\section{Levelling of a rippled tungsten anode}

\subsection*{Problem}

A tungsten film is dissolved anodically in potassium hydroxide, facing a flat cathode. Treat the cell as a model with an assumed electrolyte conductivity $s=$ 10~S/m and an assumed, large differential area resistance of the anode interface $R_p=$ 10~$\Omega\,\mathrm{cm^2}$. The gap is $L=$ 1~mm, and the mean recession speed is $v=$ 100~nm/min. The film carries a sinusoidal ripple of initial amplitude $a_0=$ 50~nm. The wavelengths to be considered are 0.02, 0.2 and 2~mm.

\begin{enumerate}
\item Derive the decay rate of the ripple and evaluate it for each wavelength, with the given $R_p$ and with $R_p=0$.
\item Find the amplitude at the shortest wavelength after a mean thickness $d=$ 500~nm has been removed, in both cases.
\item Find the value of $R_p$ that halves the ohmic decay rate at the shortest wavelength.
\end{enumerate}

\subsection*{Premises and conventions}

The metal fills $y<h(x,t)$, with $h=a(t)\cos kx$ and $k=2\pi/\lambda$, in a frame that recedes with the mean anode surface. The cathode at $y=L$ is fed at speed $v$, so $L$ stays constant. Current density $i$ is positive from anode to cathode. The conductivity is uniform, the current is quasi-steady, and the metal has a uniform potential $V$. The electrolyte potential $\phi$ is zero at the cathode. The local recession speed is proportional to $i$ and equals $v$ at the mean current density $i_0$. Terms of second order in $a$ are dropped.

The potential drop across the anode interface is $V-\phi=E(i)$, and $R_p=dE/di>0$ is taken at $i_0$.

\subsection*{Solution}

\paragraph{1. Decay rate.}
For a flat anode, $\phi_0=i_0(L-y)/s$. The ripple adds a solution of Laplace's equation that vanishes at the cathode:
\begin{equation}
\phi_1=B\cos kx\,\frac{\sinh k(L-y)}{\sinh kL}.
\end{equation}
Its current density at the anode is
\begin{equation}
i_1=-s\left.\frac{\partial\phi_1}{\partial y}\right|_{y=0}
=s\,k\coth(kL)\,B\cos kx .
\label{eq:current}
\end{equation}
At the displaced surface the electrolyte potential changes by $-i_0h/s+\phi_1$. Since $V$ is uniform, the interfacial drop changes by the opposite amount, which must equal $R_pi_1$:
\begin{equation}
\frac{i_0a}{s}-B=R_p\,s\,k\coth(kL)\,B .
\end{equation}
Solving for $B$ and inserting it in \eqref{eq:current} gives
\begin{equation}
\frac{i_1}{i_0}=\frac{k\coth(kL)}{1+sR_pk\coth(kL)}\,a\cos kx .
\end{equation}
A crest therefore carries more current than a trough. In the receding frame $\partial h/\partial t=-v\,i_1/i_0$, so $da/dt=-ra$ with
\begin{equation}
r=\frac{v\,k\coth(kL)}{1+sR_pk\coth(kL)}=\frac{v}{\Lambda},
\qquad
\Lambda=sR_p+\frac{\tanh kL}{k}.
\label{eq:rate}
\end{equation}
The length $\Lambda$ is the mean thickness whose removal reduces the amplitude by a factor $e$. Its first term represents the interfacial resistance and its second term the ohmic drop. Because $0<\tanh(kL)/k<1/k$, the second term vanishes as $k\to\infty$, and for $R_p>0$ the rate saturates at $v/(sR_p)$.

Here $sR_p=$ 10~mm. At the shortest wavelength the ohmic term is 0.00318~mm, hence $\Lambda=$ 10.003~mm. Equation \eqref{eq:rate} gives the following rates.

\begin{center}
\begin{tabular}{ccc}
\hline
$\lambda$ (mm) & $r$ for $R_p=0$ (per day) & $r$ for given $R_p$ (per day)\\
\hline
0.02 & 45.2 & 0.01440\\
0.2 & 4.52 & 0.01435\\
2 & 0.454 & 0.01396\\
\hline
\end{tabular}
\end{center}

From the shortest to the longest wavelength the ohmic rate falls by a factor of 99.6. With the given $R_p$ it falls by a factor of 1.03. The large interfacial resistance thus removes most of the preference for short ripples. The saturation rate is 0.01440 per day, and the shortest ripple reaches a fraction 0.9997 of it.

The wavelength $\lambda$ is varied in the figure, which shows the decay rate $r$ for $R_p=0$, for an intermediate 0.1~$\Omega\,\mathrm{cm^2}$ and for the given 10~$\Omega\,\mathrm{cm^2}$, with $s=$ 10~S/m, $L=$ 1~mm and $v=$ 100~nm/min held fixed. The ohmic rate rises steadily towards short wavelengths, whereas the intermediate curve levels off there and the curve for the given $R_p$ is nearly flat throughout.

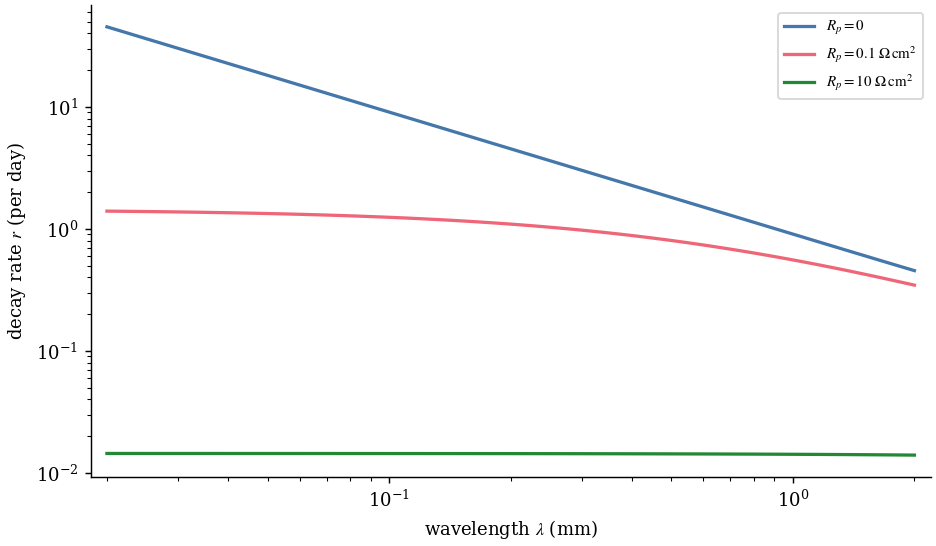

\paragraph{2. Remaining amplitude.}
The removal takes $t=d/v=$ 5~min. Integrating $da/dt=-ra$ over this time gives
\begin{equation}
a=a_0\,e^{-rt}=a_0\,e^{-d/\Lambda}.
\end{equation}
For $R_p=0$ the amplitude falls from 50~nm to 42.7~nm. With the given $R_p$ it falls to 49.9975~nm. The initial maximum slope is $ka_0=$ 0.0157, whose square is dropped in the derivation.

\paragraph{3. Resistance that halves the ohmic rate.}
The rate is half its ohmic value when $\Lambda$ is twice its ohmic term, so
\begin{equation}
R_{1/2}=\frac{\tanh kL}{s\,k}.
\end{equation}
At the shortest wavelength this is 3.18~$\mathrm{m}\Omega\,\mathrm{cm^2}$. The assumed $R_p$ is larger by a factor of 3140.